# Linewidths across the comb of a bonded colliding-pulse laser

## Problem

A model laser has a quantum-well gain layer bonded to a silicon waveguide. Its linear cavity has length $L$ = 2 mm, an assumed group index $n_g$ = 3.75 and a saturable absorber at the midpoint. Two identical pulses circulate in the cavity and collide in the absorber. The output is a comb of lines at

$$\nu_n=\nu_0+nf_r ,$$

where $f_r$ is the repetition rate. Line $n=0$ has the vacuum wavelength $\lambda_0$ = 1550 nm, and the comb runs from $n=-25$ to $n=25$.

All widths on this page are full widths at half maximum in ordinary frequency. Three made-up readings of the width $\Delta\nu_n$ are given, with $N$ = 20:

| Line | Width (MHz) |
|---|---|
| $n=-N$ | 2.0 |
| $n=0$ | 1.5 |
| $n=+N$ | 5.4 |

1. Find the repetition rate.
2. Derive $\Delta\nu_n$ as a function of $n$, and relate its curvature to the width $\Delta\nu_{\rm RF}$ of the radio-frequency beat between adjacent lines.
3. Find $\Delta\nu_{\rm RF}$, the narrowest line and the correlation between phase noise and timing noise.
4. Find the rms timing jitter accumulated over one pulse period and over $T$ = 100 ns.
5. Count the lines that meet a specification $\Delta\nu_n\le\Delta\nu_{\rm lim}$ = 2.5 MHz.

### Premises

**Rigid pulses.** The pulse shape and energy are constant. Both pulses share one optical phase fluctuation $\theta(t)$ and one timing fluctuation $\tau(t)$, with positive $\tau$ meaning a delay. The complex output field is

$$E(t)=a\big(t-\tau(t)\big)\,e^{-i[2\pi\nu_0t+\theta(t)]},\qquad a(t)=\sum_n A_n e^{-i2\pi nf_rt},$$

with constant amplitudes $A_n$. We express the timing fluctuation as an angle, $\psi=2\pi f_r\tau$.

**White frequency noise.** The rates $\dot\theta$ and $\dot\psi$ are jointly Gaussian, have zero mean and obey

$$\langle\dot\theta(t)\dot\theta(t')\rangle=2D_\theta\,\delta(t-t'),$$

$$\langle\dot\psi(t)\dot\psi(t')\rangle=2D_\psi\,\delta(t-t'),$$

$$\langle\dot\theta(t)\dot\psi(t')\rangle=2D_c\,\delta(t-t').$$

Angle brackets denote ensemble averages. Angles are in radians, so the three diffusion constants have the unit s⁻¹. We take $D_\psi>0$, while the cross term $D_c$ may have either sign. The results below hold for a laser that satisfies these two premises.

## Solution

### 1. Repetition rate

A round trip takes $2n_gL/c$, where $c$ is the vacuum speed of light. The two pulses leave the midpoint together in opposite directions. One reaches the output mirror after a path $L/2$ and the other after $3L/2$, so the output pulses are separated by $n_gL/c$, half a round trip. For the model cavity,

$$f_r=\frac{c}{n_gL}=\frac{c}{3.75\times2\ \text{mm}}=40.0\ \text{GHz},$$

and the pulse period is $1/f_r$ = 25.0 ps.

### 2. The linewidth law

**Phase of one line.** Inserting the series for $a$ into the field gives

$$E(t)=\sum_nE_n(t),\qquad E_n=A_ne^{-i[2\pi\nu_nt+\varphi_n(t)]},\qquad \varphi_n=\theta-n\psi .$$

The phase $\theta$ enters every line equally, while the timing angle enters with the weight $-n$. The rate $\dot\varphi_n=\dot\theta-n\dot\psi$ is again Gaussian white noise, with

$$\langle\dot\varphi_n(t)\dot\varphi_n(t')\rangle=2D_n\,\delta(t-t'),\qquad D_n=D_\theta-2nD_c+n^2D_\psi .$$

Integrating over both times shows that the increment $X=\varphi_n(t+s)-\varphi_n(t)$ over a lag $s$ has the variance

$$\langle X^2\rangle=2D_n|s| .$$

**Line shape.** A Gaussian variable of zero mean satisfies $\langle e^{-iX}\rangle=e^{-\langle X^2\rangle/2}$. The autocorrelation of line $n$ is therefore

$$\langle E_n^*(t)E_n(t+s)\rangle=|A_n|^2e^{-i2\pi\nu_ns}\,e^{-D_n|s|}.$$

It does not depend on $t$, so the Wiener–Khinchin theorem gives the spectrum of the line:

$$S_n(\nu)=|A_n|^2\int_{-\infty}^{\infty}e^{-D_n|s|}\,e^{i2\pi(\nu-\nu_n)s}\,ds=\frac{2D_n|A_n|^2}{D_n^2+4\pi^2(\nu-\nu_n)^2}.$$

This Lorentzian falls to half its peak at $|\nu-\nu_n|=D_n/2\pi$. Its full width is

$$\Delta\nu_n=\frac{D_n}{\pi}=\frac{D_\theta-2nD_c+n^2D_\psi}{\pi}.\tag{1}$$

**Beat note.** A photodiode gives a current proportional to

$$|E|^2=\sum_mC_m\,e^{-im[2\pi f_rt-\psi(t)]},\qquad C_m=\sum_nA_{n+m}A_n^* .$$

The common phase $\theta$ has cancelled, and every pair of lines $m$ apart contributes the same fluctuating phase $-m\psi$. That phase has the diffusion constant $m^2D_\psi$. By the line-shape calculation above, the harmonic at $mf_r$ is a Lorentzian of width $m^2D_\psi/\pi$. Adjacent lines correspond to $m=1$:

$$\Delta\nu_{\rm RF}=\frac{D_\psi}{\pi}.\tag{2}$$

**Completing the square.** Equations (1) and (2) combine into

$$\boxed{\Delta\nu_n=\Delta\nu_{\min}+\Delta\nu_{\rm RF}\,(n-n_{\min})^2}\tag{3}$$

with

$$n_{\min}=\frac{D_c}{D_\psi},\qquad \Delta\nu_{\min}=\frac1\pi\left(D_\theta-\frac{D_c^2}{D_\psi}\right).$$

The vertex $n_{\min}$ is a real number, and the narrowest line is the one whose index lies nearest to it.

**Meaning of the vertex.** Define $\chi=\theta-n_{\min}\psi$, so that

$$\varphi_n=\chi-(n-n_{\min})\,\psi .$$

The cross diffusion constant of $\chi$ and $\psi$ is $D_c-n_{\min}D_\psi=0$, so their increments are uncorrelated. The diffusion constant of $\chi$ is $\pi\Delta\nu_{\min}$, and since a variance cannot be negative, $\Delta\nu_{\min}\ge0$. The comb thus has two independent motions. The rate $\dot\chi$ shifts all lines together, and $\dot\psi$ stretches the comb about the point $n_{\min}$.

### 3. Parameters from the readings

Writing Eq. (3) for $n=0$ and $n=\pm N$ and combining the three expressions gives

$$\Delta\nu_N+\Delta\nu_{-N}-2\Delta\nu_0=2N^2\Delta\nu_{\rm RF},$$

$$\Delta\nu_{-N}-\Delta\nu_N=4Nn_{\min}\Delta\nu_{\rm RF}.$$

The first relation yields the beat linewidth,

$$\Delta\nu_{\rm RF}=\frac{(5.4+2.0-2\times1.5)\ \text{MHz}}{2\times20^2}=5.50\ \text{kHz},$$

and the second yields the vertex,

$$n_{\min}=\frac{(2.0-5.4)\ \text{MHz}}{4\times20\times5.50\ \text{kHz}}=−7.73.$$

Equation (3) at $n=0$ then gives

$$\Delta\nu_{\min}=1.5\ \text{MHz}-5.50\ \text{kHz}\times(−7.73)^2=1.17\ \text{MHz}.$$

The narrowest line is $n$ = -8. With $\nu_0=c/\lambda_0$, its wavelength in the model cavity is $c/(\nu_0+nf_r)$ = 1552.6 nm.

The diffusion constants follow from Eqs. (1) and (2) and the definition of $n_{\min}$:

- $D_\theta=\pi\Delta\nu_0$ = 4.71 × 10⁶ s⁻¹
- $D_\psi=\pi\Delta\nu_{\rm RF}$ = 1.73 × 10⁴ s⁻¹
- $D_c=n_{\min}D_\psi$ = −1.34 × 10⁵ s⁻¹

The correlation coefficient of the increments of $\theta$ and $\psi$ is

$$\rho=\frac{D_c}{\sqrt{D_\theta D_\psi}}=−0.468.$$

Here $\theta$ is the phase of line 0, so $\rho$ refers to that line. Its negative sign places the vertex on the low-frequency side of line 0. In terms of $\rho$, the width at the vertex is $\Delta\nu_{\min}=(1-\rho^2)\Delta\nu_0$.

### 4. Timing jitter

Over a time $T$ the increment of $\psi$ has the variance $2D_\psi T=2\pi\Delta\nu_{\rm RF}T$. Dividing its square root by $2\pi f_r$ gives the rms change of $\tau$:

$$\sigma_\tau(T)=\frac1{f_r}\sqrt{\frac{\Delta\nu_{\rm RF}T}{2\pi}}.$$

The product $\Delta\nu_{\rm RF}T$ is dimensionless, so $\sigma_\tau$ has the unit of $1/f_r$, a time. For the given interval,

$$\sigma_\tau=\frac{1}{40.0\ \text{GHz}}\sqrt{\frac{5.50\ \text{kHz}\times100\ \text{ns}}{2\pi}}=234\ \text{fs}.$$

Setting $T=1/f_r$ gives the pulse-to-pulse jitter of the model laser, $\sqrt{\Delta\nu_{\rm RF}/(2\pi f_r^3)}$ = 3.70 fs.

### 5. Lines within the specification

By Eq. (3), a line meets the specification when

$$|n-n_{\min}|\le\sqrt{\frac{\Delta\nu_{\rm lim}-\Delta\nu_{\min}}{\Delta\nu_{\rm RF}}}=\sqrt{\frac{(2.5-1.172)\ \text{MHz}}{5.50\ \text{kHz}}}=15.5.$$

The integers in this interval run from -23 to 7, and all of them belong to the comb. Equation (3) gives these widths on either side of the two boundaries:

| $n$ | $\Delta\nu_n$ (MHz) | Meets the specification |
|---|---|---|
| -24 | 2.63 | no |
| -23 | 2.45 | yes |
| 7 | 2.36 | yes |
| 8 | 2.53 | no |

Of the 51 lines of the model laser, 31 meet the specification. They lie between 1547.8 nm and 1557.4 nm.

Counting the lines that meet the specification amounts to cutting the parabola of Eq. (3) at the height $\Delta\nu_{\rm lim}$ = 2.5 MHz. The figure shows this parabola through the three readings, with $\Delta\nu_{\rm RF}$ = 5.50 kHz, $\Delta\nu_{\min}$ = 1.17 MHz and $n$ treated as continuous. The part below the limit is centered on the vertex $n_{\min}$ = −7.73 rather than on line 0, so most of the lines that fail lie on the high-frequency side of the comb.

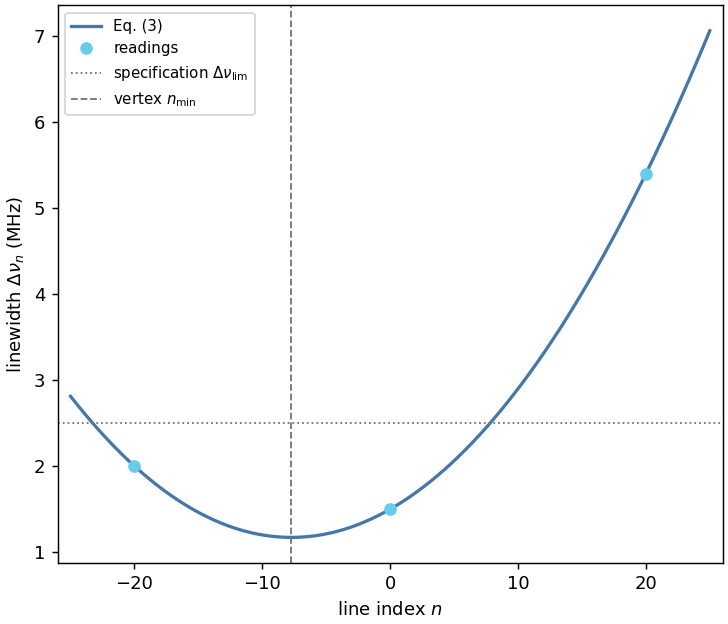

